# Choosing a quantum well by the angle between two fields

An electron moving through a zinc-blende quantum well feels an effective magnetic field that splits its two spin states. One part, the Dresselhaus field, comes from the crystal and depends on how the well was cut. The other, the Rashba field, lies in the plane of the well, perpendicular to the motion, and its coefficient $\alpha$ can be changed with a gate. The two add as vectors. Suppose you want the smallest splitting: which cut should you grow?

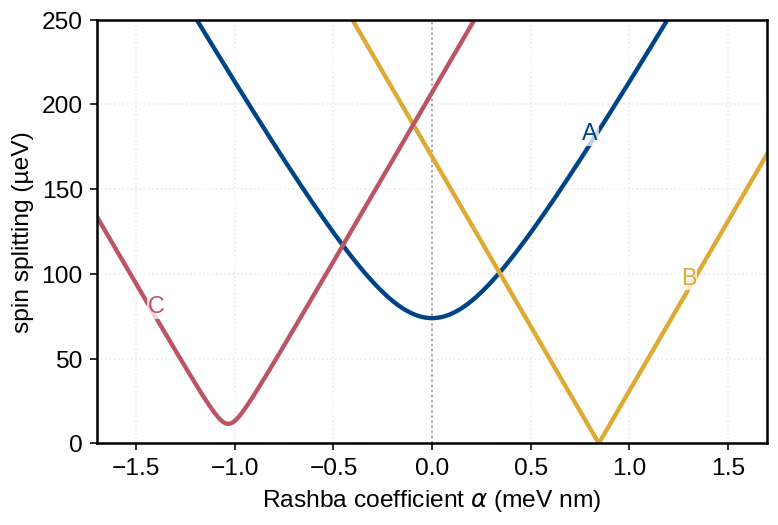

The curves are calculated for a 10 nm square well grown along [110] (A), [001] (B) or [111] (C). The in-plane wave number is $k=0.1\ \text{nm}^{-1}$, directed midway between the two in-plane crystal axes of each well. The shape of the well is held fixed as $\alpha$ varies; a real gate would also deform it and shift the minima.

## Reading the angle from the shape

Follow the lowest curve from left to right. It changes colour twice, so each cut wins over its own range of $\alpha$.

The minima show why. The Rashba field can cancel only the part of the crystal field that lies along its own line. That part sets the position of a minimum; the perpendicular part sets its height.

In A the crystal field points straight out of the plane, so nothing cancels and the minimum sits at $\alpha=0$. The two contributions combine by Pythagoras. At $\alpha=1$ meV nm the Rashba part alone gives $2k\alpha=200$ µeV. Combine this with the height of A's minimum, and you get the blue curve's value at $\alpha=1$, a little above 210 µeV.

In B the two fields lie on one line, which gives a sharp V that reaches zero. C is nearly as favourable: only a small out-of-plane remainder rounds its tip.

## One direction or all of them?

For electrons travelling in this one direction, B offers the deepest minimum. Now keep $\alpha$ at B's minimum, $\alpha_0$, and turn the motion by 90° in the plane. In the [001] well the two fields then point the same way, and the splitting becomes $4k\alpha_0$. With $\alpha_0$ read from the axis, that is about 340 µeV, beyond the top of the figure.

C behaves differently. The in-plane part of its crystal field has the Rashba form, perpendicular to the motion with the same strength in every direction, so a single $\alpha$ removes it for all electrons of this $k$. The out-of-plane remainder does vary with direction, but its largest value is only $\sqrt2$ times the height of C's minimum, still below 20 µeV.

So B suits a channel that fixes the direction of travel, C suits electrons that scatter into all directions, and A gives the smallest splitting of the three, for the direction drawn, when the gate supplies little or no Rashba field.